# Rebuilding $F(T,V)$ from a pressure-explicit equation of state

An equation of state $P(T,V,n)$ gives the slope of the Helmholtz energy $F$ with respect to volume. The ideal-gas limit supplies the starting value, and together they fix $F$ relative to the ideal gas. This guide derives that result twice, first from work along one isotherm, then from heat and entropy. At each **Predict**, cover the text below and write down your answer before reading on.

## 1. Conventions and target

The system is $n$ moles of a pure, homogeneous fluid that exchanges work through its volume alone. Lower-case letters are molar quantities: $v=V/n$, $f=F/n$, and likewise $u$, $s$ and $c_v$. The subscript "id" marks an ideal gas with the same $n$, the same $T$ and the same $V$. A superscript r marks the residual, for example $f^{\mathrm r}=f-f_{\mathrm{id}}$.

The two relations to be derived are

$$F-F_{\mathrm{id}}=\int_V^\infty\left(P-\frac{nRT}{V'}\right)dV',\qquad \left(\frac{\partial C_V}{\partial V}\right)_T=T\left(\frac{\partial^2P}{\partial T^2}\right)_V .$$

They will be applied to two equations of state with positive constants. The van der Waals equation, for $v>b$, is

$$P=\frac{RT}{v-b}-\frac{a}{v^2}.$$

The Redlich–Kwong equation, for $v>B$, is

$$P=\frac{RT}{v-B}-\frac{A}{\sqrt T\,v(v+B)}.$$

Capital $A$ and $B$ keep its constants apart from those of van der Waals.

**The worked system.** Nitrogen is represented by a van der Waals fluid with the assumed parameters $a=$ 0.14 J m³ mol⁻² and $b=$ 40 cm³ mol⁻¹. The state is $T=$ 300 K and $v=$ 200 cm³ mol⁻¹, where the model pressure is 12.1 MPa. The numbers below belong to this model unless another is named.

**Predict.** The integral runs from $v$ to infinite volume. What must be true of the isotherm for every state on the way to be a stable homogeneous fluid?

The pressure must fall as the volume grows. Then $(\partial^2 f/\partial v^2)_T=-(\partial P/\partial v)_T>0$, so $f$ is convex in $v$, and a split into two parts of different molar volume cannot lower it. For van der Waals,

$$\left(\frac{\partial P}{\partial v}\right)_T<0\quad\Longleftrightarrow\quad RT>\frac{2a(v-b)^2}{v^3}.$$

The right-hand side vanishes at $v=b$ and at infinite $v$. Its derivative is proportional to $(v-b)(b/v-1/3)$ with a positive factor, so its maximum lies at $b/v=1/3$ and equals $(a/b)(2/3)^3$. The condition therefore holds along the whole isotherm if

$$T>\left(\frac{2}{3}\right)^3\frac{a}{Rb}.$$

For the model this bound is 125 K, and the chosen temperature lies above it.

## 2. Route one: work along an isotherm

### Step 1: find the slope

For reversible changes at fixed $n$, the first and second laws give $du=T\,ds-P\,dv$. With $f=u-Ts$,

$$df=-s\,dT-P\,dv .$$

**Predict.** Which derivative of $f$ does the equation of state supply, and what is the same derivative for the residual $f^{\mathrm r}$?

It supplies $(\partial f/\partial v)_T=-P$. The ideal gas obeys $(\partial f_{\mathrm{id}}/\partial v)_T=-RT/v$. Subtraction gives

$$\left(\frac{\partial f^{\mathrm r}}{\partial v}\right)_T=-\left(P-\frac{RT}{v}\right).$$

### Step 2: integrate to a large volume

Integrate from $v$ to a finite volume $w$:

$$f^{\mathrm r}(T,w)-f^{\mathrm r}(T,v)=-\int_v^w\left(P-\frac{RT}{v'}\right)dv'.$$

The dilute-gas premise is that $f^{\mathrm r}(T,w)\to0$ as $w\to\infty$ at fixed $T$. The first term then drops out, and

$$f^{\mathrm r}(T,v)=\int_v^\infty\left(P-\frac{RT}{v'}\right)dv'.$$

Multiplying by $n$ and setting $V'=nv'$ gives the first target relation.

**Predict.** Could the $P$ term and the $RT/v'$ term be integrated to infinity separately?

No. The ideal term alone gives $RT\ln(w/v)$, which grows without bound. The difference must be formed first and the limit taken afterwards.

### Step 3: insert van der Waals

Up to the finite volume $w$,

$$\int_v^w\left(\frac{RT}{v'-b}-\frac{a}{v'^2}-\frac{RT}{v'}\right)dv'=RT\ln\frac{w-b}{w}-RT\ln\frac{v-b}{v}+\frac aw-\frac av .$$

**Predict.** Which terms survive as $w\to\infty$?

The first logarithm tends to $\ln 1=0$, and $a/w$ vanishes. What remains is

$$\boxed{f^{\mathrm r}_{\mathrm{vdW}}=-RT\ln\left(1-\frac bv\right)-\frac av}$$

In extensive form this reads $F-F_{\mathrm{id}}=-nRT\ln(1-nb/V)-an^2/V$.

In the worked state the logarithmic term contributes 557 J mol⁻¹ and the attraction term contributes −700 J mol⁻¹. Their sum is $f^{\mathrm r}=$ −143 J mol⁻¹. The attraction term is the larger in magnitude, so the model fluid has a lower Helmholtz energy than the ideal gas at the same $T$ and $v$.

Step 3 of route one is plotted here as the two terms of $f^{\mathrm r}_{\mathrm{vdW}}$ and their sum against molar volume, at fixed $T=$ 300 K with $a=$ 0.14 J m³ mol⁻² and $b=$ 40 cm³ mol⁻¹. At the smallest volumes shown the logarithmic term wins and $f^{\mathrm r}$ is positive. At larger volumes, including the worked state, the attraction term wins and $f^{\mathrm r}$ is negative, with a shallow minimum before it rises towards the ideal-gas value of zero.

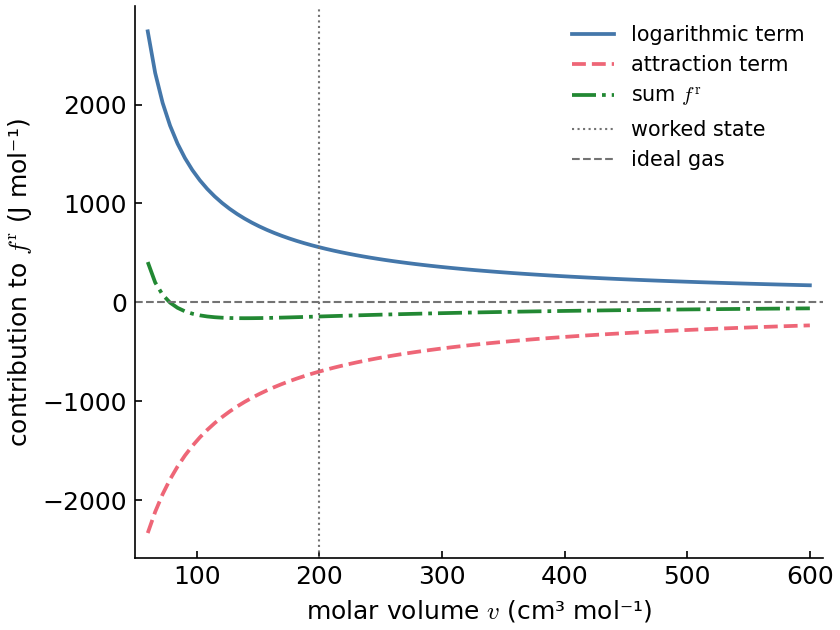

### Step 4: obtain the heat capacity

From $df$, the entropy is $s=-(\partial f/\partial T)_v$. Hence

$$c_v=T\left(\frac{\partial s}{\partial T}\right)_v=-T\left(\frac{\partial^2f}{\partial T^2}\right)_v .$$

**Predict.** Differentiate this with respect to $v$ and exchange the order of differentiation. What appears?

The volume derivative acts on $f$ first and produces $-P$. The two minus signs cancel:

$$\left(\frac{\partial c_v}{\partial v}\right)_T=-T\,\frac{\partial^2}{\partial T^2}\left(\frac{\partial f}{\partial v}\right)_T=T\left(\frac{\partial^2P}{\partial T^2}\right)_v .$$

Since $C_V=nc_v$ and $V=nv$, the left side equals $(\partial C_V/\partial V)_T$. This is the second target relation.

**Predict.** What does it say about a van der Waals fluid?

Its pressure is linear in $T$ at fixed $v$, so the right side is zero and $c_v$ does not depend on volume. The boxed $f^{\mathrm r}$ is also linear in $T$, so its second temperature derivative vanishes, and

$$c_v(T,v)=c_{v,\mathrm{id}}(T).$$

Here "ideal" means equal to the ideal-gas value at the same temperature. That value may itself vary with $T$.

### Step 5: insert Redlich–Kwong

Partial fractions give

$$\int_v^\infty\frac{dv'}{v'(v'+B)}=\frac1B\ln\left(1+\frac Bv\right).$$

The repulsive part integrates as before, with $b$ replaced by $B$. Therefore

$$f^{\mathrm r}_{\mathrm{RK}}=-RT\ln\left(1-\frac Bv\right)-\frac{A}{B\sqrt T}\ln\left(1+\frac Bv\right).$$

**Predict.** Apply $-T\,\partial^2/\partial T^2$. Which term survives, and with what sign?

The first term is linear in $T$ and drops out. For the second, $d^2(T^{-1/2})/dT^2=\tfrac{3}{4}\,T^{-5/2}$, so

$$\boxed{c_v-c_{v,\mathrm{id}}=\frac{3}{4}\,\frac{A}{B\,T^{3/2}}\ln\left(1+\frac Bv\right)}$$

The result is positive, because $A$, $B$, $T$ and $v$ are positive.

## 3. Route two: heat, entropy and integrability

This route does not differentiate $f$. It finds $u$ and $s$ separately and combines them at the end.

### Step 1: write the heat

For a reversible change, the first law reads

$$\delta q=du+P\,dv=c_v\,dT+\left[\left(\frac{\partial u}{\partial v}\right)_T+P\right]dv,$$

with $c_v=(\partial u/\partial T)_v$. The second law states that $ds=\delta q/T$ is the differential of a state function:

$$ds=\frac{c_v}{T}\,dT+\frac1T\left[\left(\frac{\partial u}{\partial v}\right)_T+P\right]dv .$$

**Predict.** What condition links the two coefficients?

The $v$ derivative of the first must equal the $T$ derivative of the second. With subscripts for partial derivatives in the variables $(T,v)$,

$$\frac{u_{Tv}}{T}=\frac{u_{vT}+P_T}{T}-\frac{u_v+P}{T^2}.$$

The mixed derivatives of $u$ cancel, leaving

$$u_v=TP_T-P .$$

Inserting this in the $dv$ coefficient of $ds$ gives

$$s_v=P_T .$$

### Step 2: read off the heat-capacity relation

**Predict.** How can $\partial c_v/\partial v$ be found from $u_v$?

Since $c_v=u_T$, differentiate $u_v$ with respect to temperature:

$$\left(\frac{\partial c_v}{\partial v}\right)_T=\frac{\partial}{\partial T}\left(TP_T-P\right)=P_T+TP_{TT}-P_T=TP_{TT}.$$

This reproduces the second target relation without using $f$.

For Redlich–Kwong,

$$TP_{TT}=-\frac{3}{4}\,\frac{A}{T^{3/2}\,v(v+B)}.$$

**Predict.** The derivative is negative. Is $c_v$ above or below its ideal value?

Above. With the premise that $c_v\to c_{v,\mathrm{id}}$ at infinite volume, integration from $v$ to infinity gives

$$c_{v,\mathrm{id}}-c_v=-\frac{3}{4}\,\frac{A}{T^{3/2}}\int_v^\infty\frac{dv'}{v'(v'+B)}=-\frac{3}{4}\,\frac{A}{B\,T^{3/2}}\ln\left(1+\frac Bv\right).$$

Changing the sign of both sides recovers the boxed result of route one. For van der Waals, $P_{TT}=0$, and the same limit gives $c_v=c_{v,\mathrm{id}}(T)$.

### Step 3: integrate energy and entropy

For the ideal gas, $P_T=R/v$, so $u_v=0$ and $s_v=R/v$. The dilute-gas premises are now $u^{\mathrm r}\to0$ and $s^{\mathrm r}\to0$ at infinite volume and fixed $T$. Integrating the residual slopes gives

$$u^{\mathrm r}=\int_v^\infty(P-TP_T)\,dv',\qquad s^{\mathrm r}=\int_v^\infty\left(\frac R{v'}-P_T\right)dv'.$$

**Predict.** Form $f^{\mathrm r}=u^{\mathrm r}-Ts^{\mathrm r}$. What happens to $P_T$?

It cancels:

$$f^{\mathrm r}=\int_v^\infty\left(P-TP_T-\frac{RT}{v'}+TP_T\right)dv'=\int_v^\infty\left(P-\frac{RT}{v'}\right)dv'.$$

This is the first target relation again.

### Step 4: split the van der Waals result

Here $P-TP_T=-a/v^2$ and $P_T=R/(v-b)$, so

$$u^{\mathrm r}=-\frac av,\qquad s^{\mathrm r}=R\ln\left(1-\frac bv\right).$$

The constant $a$ enters through the energy and $b$ through the entropy. In the worked state, $u^{\mathrm r}=$ −700 J mol⁻¹ and $s^{\mathrm r}=$ −1.86 J mol⁻¹ K⁻¹. The combination $u^{\mathrm r}-Ts^{\mathrm r}$ is −143 J mol⁻¹, in agreement with route one.

## 4. Completing $F(T,V)$

**Predict.** Add an arbitrary function $g(T)$ to $f$. Does the pressure change?

It does not, because $(\partial g/\partial v)_T=0$. The equation of state therefore fixes $f^{\mathrm r}$, while the thermal part of $f_{\mathrm{id}}$ needs separate input. For the nitrogen model, take the assumed constant value $c_{v,\mathrm{id}}=5R/2$. With a reference state $(T_0,v_0)$ at which the ideal gas has energy $u_0$ and entropy $s_0$,

$$f_{\mathrm{id}}=u_0+c_{v,\mathrm{id}}(T-T_0)-T\left[s_0+c_{v,\mathrm{id}}\ln\frac T{T_0}+R\ln\frac v{v_0}\right].$$

Adding the van der Waals residual merges the two volume logarithms:

$$f=u_0+c_{v,\mathrm{id}}(T-T_0)-T\left[s_0+c_{v,\mathrm{id}}\ln\frac T{T_0}+R\ln\frac{v-b}{v_0}\right]-\frac av .$$

Two derivatives check the reconstruction: $-(\partial f/\partial v)_T$ returns the van der Waals pressure, and $-T(\partial^2f/\partial T^2)_v$ returns $c_{v,\mathrm{id}}$. The extensive function is $F(T,V)=nf(T,V/n)$.

## 5. What each route assumes

**Both routes** assume a pure fluid at fixed $n$, volume work alone, and an equation of state that holds for the homogeneous fluid from $v$ to infinite volume.

**Route one** assumes:

- the differential $df=-s\,dT-P\,dv$;
- one dilute limit, $f^{\mathrm r}\to0$, and a convergent integral of $P-RT/v'$;
- for the heat capacity, the same limit at neighbouring temperatures, and enough smoothness to exchange the order of the derivatives of $f$.

The pressure along a single isotherm is enough to find $f^{\mathrm r}$ at that temperature.

**Route two** assumes:

- the first law for reversible heat, and the second law as integrability of $\delta q/T$;
- mixed second derivatives of $u$ and of $s$ that do not depend on order;
- separate dilute limits for $u^{\mathrm r}$, $s^{\mathrm r}$ and $c_v-c_{v,\mathrm{id}}$, and separately convergent integrals for $u^{\mathrm r}$ and $s^{\mathrm r}$.

It uses $P_T$, and hence neighbouring isotherms, even though $P_T$ cancels from $f^{\mathrm r}$. In return it delivers energy and entropy individually. Its limits for $u^{\mathrm r}$ and $s^{\mathrm r}$ imply the limit used in route one, because $f^{\mathrm r}=u^{\mathrm r}-Ts^{\mathrm r}$.

## 6. Check yourself

**Problem 1.** Describe the gas instead by a Redlich–Kwong model with the assumed parameters $A=$ 1.5 J K$^{1/2}$ m³ mol⁻² and $B=$ 30 cm³ mol⁻¹. Find $c_v-c_{v,\mathrm{id}}$ at the same $T$ and $v$.

*Answer.* First check the isotherm. Its pressure falls with volume if

$$RT>\frac{A}{\sqrt T}\,\frac{2v+B}{(v+B)^2}\,\frac{(v-B)^2}{v^2}.$$

For $v>B$ the middle fraction is below $\frac{3}{4}\,\frac{1}{B}$ and the last is below 1. It is therefore sufficient that $T^{3/2}>\frac{3}{4}\,\frac{A}{RB}$, which the chosen values satisfy. The boxed formula then gives 1.01 J mol⁻¹ K⁻¹, or 4.85 percent of the assumed $5R/2$. The van der Waals model gives zero.

**Problem 2.** Find the work done on the van der Waals gas when it is compressed reversibly at 300 K from 1000 to 200 cm³ mol⁻¹.

*Answer.* At constant $T$ the work done on the gas equals the increase of $f$, and the unknown function of temperature cancels:

$$\Delta f=RT\ln\frac{v_1-b}{v-b}-\frac av+\frac a{v_1}.$$

This gives 3910 J mol⁻¹. The ideal gas requires $RT\ln(v_1/v)=$ 4010 J mol⁻¹, which is more.

**Problem 3.** Suppose the ideal gas is taken at the same $T$ and the same *pressure*. How does the difference in $f$ change?

*Answer.* The ideal gas then has volume $RT/P$ instead of $v$. With $Z=Pv/(RT)$,

$$f_{\mathrm{id}}(T,v)-f_{\mathrm{id}}(T,RT/P)=\int_v^{RT/P}\frac{RT}{v'}\,dv'=-RT\ln Z .$$

The difference at equal pressure is therefore $f^{\mathrm r}-RT\ln Z$. In the worked state $Z=$ 0.969, and the difference becomes −65.8 J mol⁻¹ instead of −143 J mol⁻¹. A residual Helmholtz energy is defined once the quantities held equal have been named.